Student: A broad F band hides its electronic levels. How can it reveal their perturbations?

Lecturer: Through its moments. Take one electron, an s level and a p triplet, no mixing with other states, and a constant transition dipole. With the field B along z, b = μ_B B, positive g factors, and L, S in units of ħ,

H_s = H_lattice + g b S_z,
H_p = H_s + E₀ + V + U,
U = λ L·S + g_orb b L_z.

The lattice is harmonic with one frequency ω. The coupling is V = ħω Σ_j M_j(c_j + c_j†), with phonon operators c_j and real symmetric matrices M_j on the real p orbitals. Circular light along z turns each thermally occupied s state into a prepared state with L_z = ±1, leaving spin and lattice unchanged.

Student: But the M_j needn't commute. You can't avoid finding the eigenstates.

Lecturer: Weight each line by its squared dipole element and sum over final states. Closure leaves the prepared state's squared norm, so the area is independent of U and V. On that state, H_p minus the initial energy acts as E₀ + V + U, whose thermal expectation is therefore the centroid. V, being odd in the lattice coordinates, averages to zero, as do L_x and L_y. The centroid is E₀ ± Δ, with

Δ = g_orb b + λ⟨S_z⟩, ⟨S_z⟩ = −½ tanh x, x = gb/(2kT).

That is the Henry–Schnatterly–Slichter theorem.

Student: Surely the phonon energy sets some scale.

Lecturer: E₀ merely translates the band. The energies kT, b, λ and ħω give three ratios: x, λ/kT and y = ħω/(2kT). Of these, Δ/kT contains the first two. Expanding tanh,

x ≪ 1: Δ ≈ b[g_orb − gλ/(4kT)] + λx³/6,
x ≫ 1: Δ ≈ g_orb b − λ/2 + λ exp(−2x).

The spin term crosses from Curie behaviour to saturation at x = 1, or T₁ = gb/(2k).

Student: And it outweighs the orbital term?

Lecturer: In weak fields, below T* = g|λ|/(4k g_orb). For T ≪ T*, the orbital term overtakes it at B* = |λ|/(2g_orb μ_B), where x = T*/T.

Student: Then where did the coupling go?

Lecturer: Into the width. L·S has eigenvalues ½ and −1, giving a splitting 3λ/2 and (L·S)² = (1 − L·S)/2. At B = 0, L·S averages to zero, as does the cross term with V, so the variance is

Γ² = W² + λ²/2, W² = ⟨V²⟩ = C(ħω)² coth y,

where C = Σ_j ⟨M_j²⟩ in the prepared orbital, and coth y = 2n + 1 for mean phonon number n. Hence

y ≫ 1: W² ≈ C(ħω)²[1 + 2 exp(−2y)],
y ≪ 1: W² ≈ 2CħωkT(1 + y²/3),
|λ| ≪ W: Γ ≈ W[1 + λ²/(4W²)],
|λ| ≫ W: Γ ≈ (|λ|/√2)(1 + W²/λ²).

The crossovers are T₂ = ħω/(2k) and |λ| = √2 W.

Student: Give me numbers for KBr and KI.

Lecturer: For models of them. Assume a cubic box whose edge is the lattice constant a (compiled 300 K values, Wikipedia), so E₀ = 3π²ħ²/(2mₑa²). Assume also g = 2, g_orb = 1, ħω = 10 meV, C = 30 and the λ below. At 5 T and 2 K, x = 1.68, T₁ = 3.36 K, T₂ = 58.0 K and W = 54.8 meV.

Quantity: KBr model; KI model
a: 6.6; 7.07 Å
E₀: 2.59; 2.26 eV
Assumed λ: −20; −40 meV
Δ: 9.62; 18.9 meV
Zero-field Γ: 56.6; 61.6 meV
T*: 116; 232 K
B*: 173; 346 T

In both, spin dominates the shift and phonons dominate the width. Doubling λ multiplies Δ by 1.97 but Γ by just 1.09.

How warm can the crystal get before spin stops dominating the shift? Plotted against T at B = 5 T, Δ in both models saturates below T₁ = 3.36 K and falls on warming towards the orbital term g_orb b = 0.289 meV, with the Curie form, drawn for KBr, holding for T ≫ T₁. The KBr spin term alone crosses the orbital line at T* = 116 K, above which the orbital term is the larger.

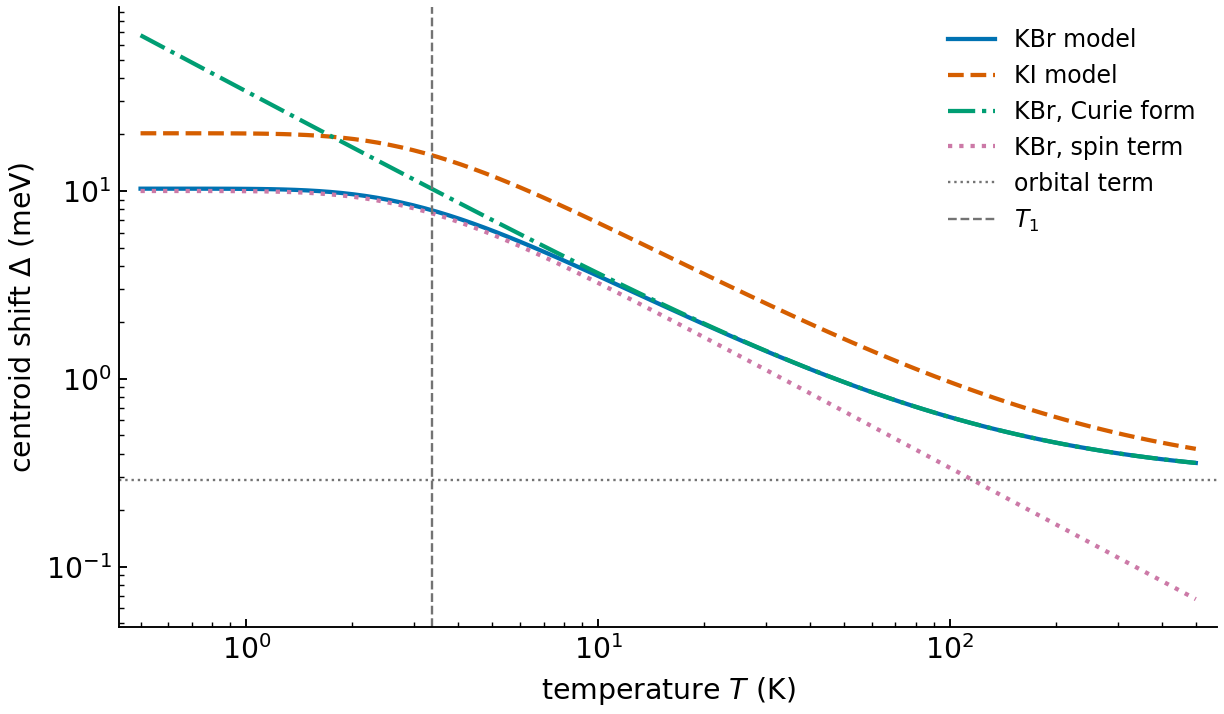

